# Rotary resonance and HORROR recoupling amplitudes, derived twice

## Hamiltonian and conventions

A spin lock of nutation frequency $\omega_1$, applied to a sample spinning at $\omega_r$, restores an anisotropic interaction when a harmonic of the rotation matches a transition of the locked spins. I want the restored amplitudes at rotary resonance, $\omega_1=n\omega_r$ with $n=1,2$, and at homonuclear rotary resonance (HORROR), $\omega_1=\omega_r/2$. I derive them first by averaging operators in time and then by diagonalising a time-independent Floquet problem.

Hamiltonians are in angular frequency units, and the static field lies along $z$. I take two like spins $S_1,S_2$ and one unlike spin $I$, all of spin 1/2. The lock acts along $x$ of the rotating frame, on resonance with both $S$ spins. Spin $I$ is not irradiated, so in the high-field approximation $I_z$ is conserved and I replace it by its eigenvalue $m=\pm\tfrac12$. With $\mathbf F=\mathbf S_1+\mathbf S_2$,

$$H(t)=\omega_1F_x+a(t)S_{1z}+a'(t)S_{2z}+d(t)\,(3S_{1z}S_{2z}-\mathbf S_1\cdot\mathbf S_2).\tag{1}$$

The local field on the first spin is

$$a(t)=s(t)+2m\,h(t),$$

where $s(t)$ is its anisotropic shift and $h(t)$ comes from the heteronuclear coupling $2h(t)I_zS_{1z}$. The field $a'(t)$ is the same thing for the second spin.

The dipolar functions are $d=b\,P_2(\cos\theta)$ and $h=b_{IS}P_2(\cos\theta_{IS})$. Here $P_2(u)=(3u^2-1)/2$, each angle lies between the internuclear vector and the field, and the coupling constant of spins $j,k$ at distance $r$ is $-\mu_0\gamma_j\gamma_k\hbar/(4\pi r^3)$, with $\gamma_j,\gamma_k$ the gyromagnetic ratios. A traceless symmetric shift tensor with principal values $\delta_i$ gives

$$s=\sum_i\delta_i\cos^2\theta_i=\tfrac23\sum_i\delta_iP_2(\cos\theta_i),$$

because $\sum_i\delta_i=0$. For an axial tensor with unique value $\delta$ this is $\delta P_2(\cos\theta)$. Every interaction in (1) is therefore a sum of terms $c\,P_2(\cos\theta)$, each with a strength $c$ and an axis fixed in the rotor.

In the rotor frame such an axis has polar angle $\beta$ and azimuth $\gamma$. The field has azimuth $-\omega_rt$ and the magic polar angle $\theta_m$, with $\cos\theta_m=1/\sqrt3$. I define Fourier components by

$$c\,P_2(\cos\theta(t))=\sum_nc_n\,e^{in\omega_rt},\qquad c_{-n}=c_n^*,$$

and likewise $a_n$, $s_n$, $h_n$ and $d_n$.

The initial deviation density operator is $F_x$, the two values of $m$ are equally likely, and the signal is the locked magnetisation divided by its initial value. For double-quantum filtering I evolve for a time $\tau$, keep the density matrix elements between eigenstates of $F_x$ whose eigenvalues differ by 2, and evolve for another $\tau$. The filter is instantaneous. The efficiency is the magnitude of the resulting signal.

## Route A: average Hamiltonian in the frame of the lock

### The modulation, from geometry

The scalar product of the two unit vectors is

$$\cos\theta=\tfrac1{\sqrt3}\cos\beta+\sqrt{\tfrac23}\,\sin\beta\cos\chi,\qquad \chi=\omega_rt+\gamma .$$

Squaring it gives

$$P_2(\cos\theta)=\tfrac12\cos^2\beta+\sin^2\beta\cos^2\chi-\tfrac12+\tfrac1{\sqrt2}\sin2\beta\cos\chi .$$

With $\cos^2\chi=(1+\cos2\chi)/2$ the constant terms cancel, and I read off

$$c_0=0,\qquad c_{\pm1}=\frac{c\sin2\beta}{2\sqrt2}\,e^{\pm i\gamma},\qquad c_{\pm2}=\frac{c\sin^2\beta}{4}\,e^{\pm2i\gamma}.\tag{2}$$

There are no higher harmonics.

### The interaction frame

I relabel the spin axes as $(X,Y,Z)=(z,-y,x)$. This set is right-handed and puts the lock along $Z$. With $S^\pm=S_X\pm iS_Y$ I have $S_z=(S^++S^-)/2$, and the dipolar operator becomes

$$3S_{1X}S_{2X}-\mathbf S_1\cdot\mathbf S_2=\tfrac34\,(S_1^+S_2^++S_1^-S_2^-)-\tfrac12T,$$

where $T=3S_{1Z}S_{2Z}-\mathbf S_1\cdot\mathbf S_2$ commutes with $F_Z$.

I remove the lock by transforming each operator $O$ to $e^{i\omega_1tF_Z}Oe^{-i\omega_1tF_Z}$, which multiplies $S^\pm$ by $e^{\pm i\omega_1t}$. The transformation commutes with the observable $F_Z$ and with the filter, so I can compute signals in the new frame. The Hamiltonian there is

$$\tilde H=\tfrac12\left[(aS_1^++a'S_2^+)\,e^{i\omega_1t}+\text{h.c.}\right]+\tfrac34d\left[S_1^+S_2^+e^{2i\omega_1t}+\text{h.c.}\right]-\tfrac12d\,T.\tag{3}$$

At each of the three lock strengths, $\tilde H$ repeats after two rotor periods, $4\pi/\omega_r$. At multiples of this time the first term of the Magnus expansion gives the propagator $e^{-i\bar Ht}$, where $\bar H$ is the time average of (3).

A product survives the average when its frequencies add to zero. The single-quantum terms need $\omega_1=n\omega_r$ and select the component $-n$ of the local field. The double-quantum term needs $2\omega_1=n\omega_r$ and selects $d_{-n}$. The term in $T$ averages to zero because $d_0=0$. With $n$ limited to 1 and 2 by (2),

$$\omega_1=\tfrac12\omega_r:\qquad\bar H=\tfrac34\,d_{-1}S_1^+S_2^++\text{h.c.},\tag{4}$$

$$\omega_1=\omega_r:\qquad\bar H=\tfrac12\,(a_{-1}S_1^++a'_{-1}S_2^+)+\tfrac34\,d_{-2}S_1^+S_2^++\text{h.c.},\tag{5}$$

$$\omega_1=2\omega_r:\qquad\bar H=\tfrac12\,(a_{-2}S_1^++a'_{-2}S_2^+)+\text{h.c.}\tag{6}$$

Shift anisotropy and heteronuclear coupling are absent from (4), since they would need a half-integer harmonic. At this order the homonuclear double-quantum term is thus the sole survivor at the HORROR condition. Equation (5) shows that the $n=1$ rotary resonance also recouples a homonuclear pair, through $d_2$, whereas the $n=2$ resonance (6) does not.

### The motion, from commutators

For rotary resonance I set $d=0$, so that the $S$ spins are independent, and write $\mathbf K=\mathbf S_1$. For HORROR I define $K^\pm=K_X\pm iK_Y=S_1^\pm S_2^\pm$ and $K_Z=F_Z/2$. In both cases

$$[K_Z,K^\pm]=\pm K^\pm,\qquad[K^+,K^-]=2K_Z,$$

so $\mathbf K$ is an angular momentum. In both cases the average Hamiltonian has the form

$$\bar H=\tfrac12\Omega\,(e^{-i\phi}K^++e^{i\phi}K^-)=\Omega\,(K_X\cos\phi+K_Y\sin\phi),$$

with $\Omega e^{i\phi}=a_n$ at rotary resonance and $\Omega e^{i\phi}=\tfrac32d_1$ at HORROR, and $\Omega\ge0$. It generates a rotation about a transverse axis:

$$K_Z\to K_Z\cos\Omega t+K_\perp\sin\Omega t,\qquad K_\perp=K_X\sin\phi-K_Y\cos\phi .$$

The locked signal is $\cos\Omega t$, with the nutation rates

$$\Omega_n=|s_n+2m\,h_n|,\qquad\Omega_H=\tfrac32|d_1|=\frac{3\,|b\sin2\beta|}{4\sqrt2}.\tag{7}$$

Turning a crystallite about the rotor axis adds the same angle to the azimuth of each of its tensors. By (2) this changes $\phi$ and leaves $\Omega$ unchanged, so the rates (7) do not depend on the crystallite's angle $\gamma$.

At HORROR, $K_\perp$ is pure double-quantum coherence, and the filter keeps $K_\perp\sin\Omega_H\tau$. The second period continues the same rotation, which takes $K_\perp$ to $K_\perp\cos\Omega_H\tau-K_Z\sin\Omega_H\tau$. The filtered signal is therefore $-\sin^2\Omega_H\tau$.

### The powder average, as a power series

For an isotropic powder I define

$$G(z)=\int_0^{\pi/2}\cos(z\sin2\beta)\,\sin\beta\,d\beta ,$$

where the symmetry under $\beta\to\pi-\beta$ has halved the range. Since $\sin^2x=(1-\cos2x)/2$, the efficiency is

$$\eta=\tfrac12\,[1-G(z)],\qquad z=\frac{3|b|\tau}{2\sqrt2}.\tag{8}$$

The substitution $u=\cos\beta$ turns the even moments into Euler beta integrals:

$$\langle\sin^{2k}2\beta\rangle=4^k\int_0^1u^{2k}(1-u^2)^k\,du=\frac{4^k\,(2k)!}{(4k+1)!!}.$$

Expanding the cosine and averaging term by term, I get

$$G(z)=\sum_{k=0}^\infty\frac{(-4z^2)^k}{(4k+1)!!}.\tag{9}$$

Minimising (9) numerically over $2\le z\le6$ gives $z_*$ = 3.780 and $G(z_*)$ = −0.4657. The efficiency there is 73.3 percent.

## Route B: level crossings of the Floquet matrix

### The modulation, from the addition theorem

I start again from (1). The addition theorem for spherical harmonics, applied to the field direction and the interaction axis, gives

$$c_n=c\,\frac{(2-|n|)!}{(2+|n|)!}\,P_2^{|n|}(\cos\theta_m)\,P_2^{|n|}(\cos\beta)\,e^{in\gamma},\qquad|n|\le2 .$$

I use $P_2^1(\cos\beta)=3\sin\beta\cos\beta$ and $P_2^2(\cos\beta)=3\sin^2\beta$; a sign convention for $P_2^1$ would cancel in the product. At the magic angle $P_2=0$, $P_2^1=\sqrt2$ and $P_2^2=2$. Hence $c_0=0$ and

$$c_1=\frac{\sqrt2\,c}{6}\cdot\frac32\sin2\beta\;e^{i\gamma},\qquad c_2=\frac{2c}{24}\cdot3\sin^2\beta\;e^{2i\gamma},$$

which are the components (2).

### The matrix in the locked states

The eigenstates of $S_x$ are $|\pm\rangle=(|{\uparrow}\rangle\pm|{\downarrow}\rangle)/\sqrt2$, and $S_z|\pm\rangle=\tfrac12|\mp\rangle$. Thus $3S_{1z}S_{2z}$ flips both signs with amplitude 3/4. The scalar product is $\mathbf S_1\cdot\mathbf S_2=\tfrac12\Pi-\tfrac14$, where $\Pi$ exchanges the two spins. In the basis $|{++}\rangle,|{+-}\rangle,|{-+}\rangle,|{--}\rangle$,

$$H(t)=\begin{pmatrix}\omega_1-d/4&a'/2&a/2&3d/4\\a'/2&d/4&d/4&a/2\\a/2&d/4&d/4&a'/2\\3d/4&a/2&a'/2&-\omega_1-d/4\end{pmatrix}.\tag{10}$$

This matrix has the rotor period for any $\omega_1$, so I write $H=\sum_nH_ne^{in\omega_rt}$. The interactions have no constant component, which leaves $H_0=\omega_1F_x$. By Floquet's theorem there is a basis of solutions

$$\psi(t)=e^{-i\varepsilon t}\sum_ku_k\,e^{ik\omega_rt}.$$

Inserting this in $i\dot\psi=H\psi$ and comparing harmonics, I obtain a time-independent eigenproblem:

$$(\omega_1F_x+k\omega_r)\,u_k+\sum_{n\ne0}H_n\,u_{k-n}=\varepsilon\,u_k .\tag{11}$$

Turning the crystallite by $\gamma$ about the rotor axis multiplies $H_n$ by $e^{in\gamma}$. The substitution $u_k\to e^{ik\gamma}u_k$ removes this factor from (11). The quasienergies $\varepsilon$ are therefore independent of $\gamma$ at every order in the couplings.

### Which levels cross

I label the basis of (11) by a spin state and the index $k$. The unperturbed levels are $M\omega_1+k\omega_r$, where $M$ is the eigenvalue of $F_x$. The element between row $k$ and column $k'$ is the Fourier component $k-k'$ of the corresponding entry of (10). First-order degenerate perturbation theory tells me to diagonalise within each set of coincident levels.

**Rotary resonance.** With $d=0$ I can follow one spin, whose levels are $\pm\omega_1/2+k\omega_r$. At $\omega_1=n\omega_r$ the state $|+,0\rangle$ coincides with $|-,n\rangle$, and the element joining them is $a_n/2$. It vanishes for $n>2$.

If $d\ne0$, the states $|{++},0\rangle$ and $|{--},2n\rangle$ also coincide and are joined by $\tfrac34d_{2n}$. This element is present for $n=1$ and zero for $n=2$.

**HORROR.** At $\omega_1=\omega_r/2$ the levels with $M=\pm1$ lie at half-integer multiples of $\omega_r$, and those with $M=0$ lie at integer multiples. Every entry $a$ or $a'$ in (10) connects one family to the other, so none acts within a degenerate set. The diagonal entries, and the entries between $|{+-}\rangle$ and $|{-+}\rangle$, enter at equal $k$ through $d_0=0$. What remains is the pair $|{++},0\rangle$, $|{--},1\rangle$, joined by $\tfrac34d_1$.

### Splitting and populations

For the single spin and for HORROR I now have two states $|p,0\rangle$ and $|q,\ell\rangle$ at a common level $E$, with $\ell=n$ or $\ell=1$. Calling the joining element $V=|V|e^{i\phi}$, the block and its eigenvalues are

$$\begin{pmatrix}E&V^*\\V&E\end{pmatrix},\qquad\varepsilon_\pm=E\pm|V| .$$

The splitting $\Omega=2|V|$ equals $|a_n|$ at rotary resonance and $\tfrac32|d_1|$ at HORROR, which reproduces (7).

The eigenvectors are $(1,\pm e^{i\phi})/\sqrt2$. The combination of the two Floquet solutions that starts in $|p\rangle$ is

$$\psi(t)=e^{-iEt}\left[\cos\frac{\Omega t}2\,|p\rangle-i\,e^{i(\phi+\ell\omega_rt)}\sin\frac{\Omega t}2\,|q\rangle\right].$$

The transition probability is $\sin^2(\Omega t/2)$. The locked magnetisation is proportional to the population difference of $p$ and $q$, so the signal is $1-2\sin^2(\Omega t/2)=\cos\Omega t$.

I can get the filtered signal from populations alone. The initial operator is $F_x=|{++}\rangle\langle{++}|-|{--}\rangle\langle{--}|$, so at time $\tau$ it consists of a population difference and a double-quantum coherence of these two states. If I keep both, the signal at $2\tau$ is $\cos2\Omega_H\tau$. If I erase the coherence at $\tau$, the population difference is multiplied twice by $\cos\Omega_H\tau$, because the rate does not depend on the rotor phase at which a period starts. Evolution is linear, so the coherence contributes the difference:

$$\cos2\Omega_H\tau-\cos^2\Omega_H\tau=-\sin^2\Omega_H\tau .$$

Its powder average again has the magnitude (8).

### The powder average, as a Bessel series

The Jacobi–Anger expansion reads

$$\cos(z\sin2\beta)=J_0(z)+2\sum_{k\ge1}J_{2k}(z)\cos4k\beta .$$

With $\int_0^{\pi/2}\cos4k\beta\,\sin\beta\,d\beta=1/(1-16k^2)$ it gives

$$G(z)=J_0(z)-2\sum_{k=1}^\infty\frac{J_{2k}(z)}{16k^2-1}.\tag{12}$$

Minimising (12) between the first two zeros of $J_0$, I find $z_*$ = 3.780 and $G(z_*)$ = −0.4657, in agreement with (9).

This form also shows that no other duration does better. Since $|J_{2k}|\le1$, Leibniz's series bounds the second term of (12) by

$$\sum_{k\ge1}\left(\frac1{4k-1}-\frac1{4k+1}\right)=1-\frac\pi4 .$$

The successive extrema of $J_0$ decrease in magnitude. Outside its first negative lobe, $J_0$ is therefore no lower than its second minimum, −0.2497, and $G$ is no lower than −0.4643. This bound lies above $G(z_*)$, so the maximum is global:

$$\eta_{\max}=\tfrac12\,[1-G(z_*)]\quad\text{at}\quad\tau_*=\frac{2\sqrt2\,z_*}{3|b|}.\tag{13}$$

Its value, 73.3 percent, is independent of $b$.

## A model to put numbers on

I take a model of hydrogenated silicon powder with two kinds of isolated spin pair, spinning at 25 kHz. The first is a $^{29}$Si–$^1$H pair, locked on silicon, with an assumed $b_{IS}/2\pi$ of 7 kHz and no shift anisotropy. The second is a $^{29}$Si–$^{29}$Si pair with an assumed $b/2\pi$ of −0.4 kHz. Each of its spins has an axial shift tensor along the bond, with an assumed $\delta/2\pi$ of 2 kHz. The numbers below belong to this model.

For the heteronuclear pair both values of $m$ give the same rates:

$$\Omega_1=\frac{|b_{IS}\sin2\beta|}{2\sqrt2},\qquad\Omega_2=\frac{|b_{IS}|\sin^2\beta}{4}.$$

I compare the first-order rates at $\beta=\pi/4$ with the splittings from a numerical diagonalisation of (11), keeping $|k|\le5$ and all the non-resonant elements in that range.

| Pair and condition | $\omega_1/2\pi$ (kHz) | Rate (7) over $2\pi$ (Hz) | Splitting over $2\pi$ (Hz) |
|---|---|---|---|
| Si–H, $n=1$ | 25 | 2475 | 2474 |
| Si–H, $n=2$ | 50 | 875 | 887 |
| Si–Si, HORROR | 12.5 | 212 | 213 |

The last two columns agree within 3 percent. In the last row this holds although the shift anisotropy, which is included in the diagonalisation, is larger than the dipolar coupling.

The powder averages of $\sin^22\beta$ and $\sin^4\beta$ both equal 8/15. The heteronuclear signal $\langle\cos\Omega_nt\rangle$ therefore starts as $1-b_{IS}^2t^2/30$ for $n=1$ and as $1-b_{IS}^2t^2/60$ for $n=2$. For $n=1$ the whole curve is $G(|b_{IS}|t/2\sqrt2)$, whose deepest minimum falls at $t=2\sqrt2\,z_*/|b_{IS}|$, or 0.243 ms.

For the silicon pair, (13) gives $\tau_*$ = 1.42 ms. The nearest multiple of two rotor periods is 1.44 ms, where the efficiency (8) is 73.2 percent.

The plot below shows the first-order HORROR efficiency against $\tau$ for the silicon pair, with $b/2\pi$ = −0.4 kHz, both for the powder and for a single crystallite at $\beta=\pi/4$. This crystallite has the largest rate, and its efficiency $\sin^2\Omega_H\tau$ first reaches unity at 1.18 ms. In the powder the spread of rates delays the first maximum to $\tau_*$, lowers it to 73.3 percent, and damps the later oscillations about one half.

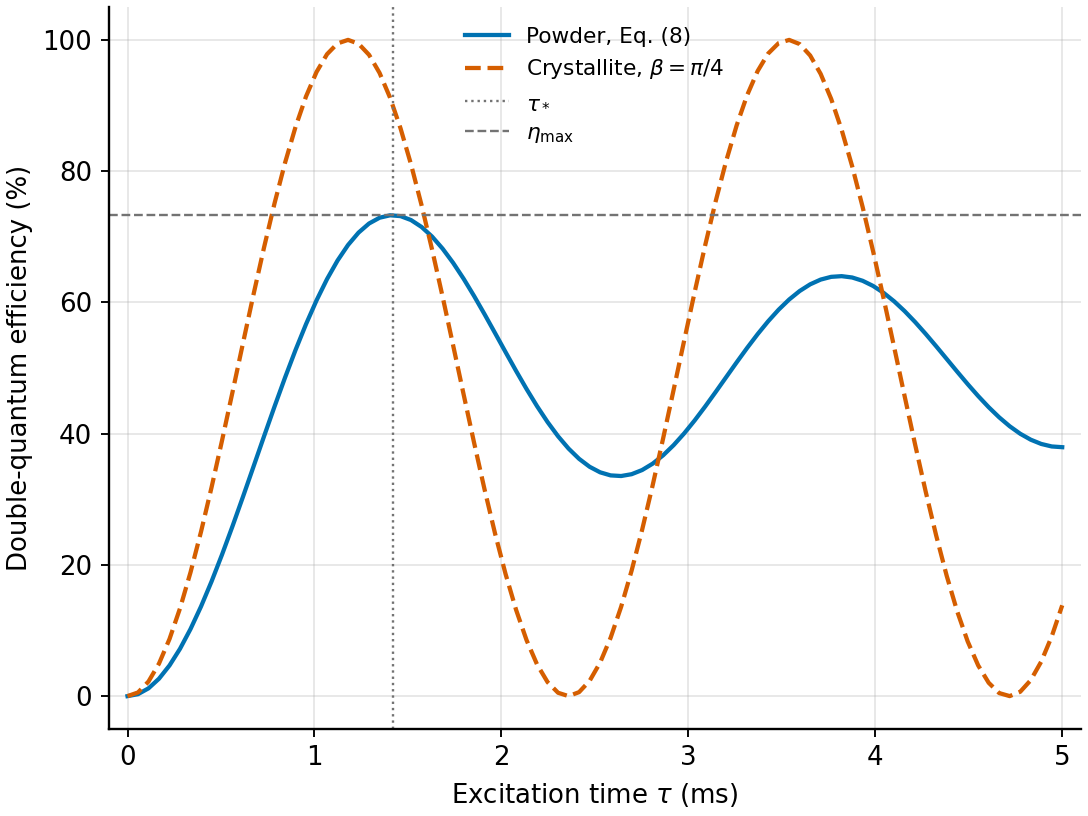

## What each route assumes

**Both routes** start from (1). They assume high field, spins 1/2, rigid tensors, steady spinning at the magic angle, and a uniform lock of constant amplitude. Isotropic offsets, scalar couplings and relaxation are set to zero, and $I_z$ is conserved. The single rate $\Omega_n$ for each $m$ is derived with $d=0$. The efficiency (13) further assumes an isotropic powder of isolated pairs with one value of $b$, equal excitation and reconversion times, and an instantaneous, lossless filter.

**Route A** assumes that $\omega_1$ and $\omega_r$ are commensurate, so that (3) has a period over which to average, and it reads the signal at multiples of that period. It keeps the first Magnus term, which is the limit in which the couplings divided by $\omega_r$ all go to zero in fixed proportion, at fixed $\Omega t$. Its solution of the motion uses the closure of three operators into an angular momentum algebra.

**Route B** assumes periodicity of (10) under the rotation, which holds for any $\omega_1$, and it does not restrict observation to multiples of a period. It keeps quasienergies to first order and eigenvectors to zeroth order, which is the same limit as in Route A.

Since Route B needs no commensurability, it also covers a mismatch $\Delta=\omega_1-n\omega_r$, or $\Delta=2\omega_1-\omega_r$ at HORROR, of the order of $\Omega$. The diagonal entries of the two-state block then differ by $\Delta$, and the splitting becomes $\sqrt{\Omega^2+\Delta^2}$. The rates (7) thus require the lock to be matched to $|\Delta|\ll\Omega$.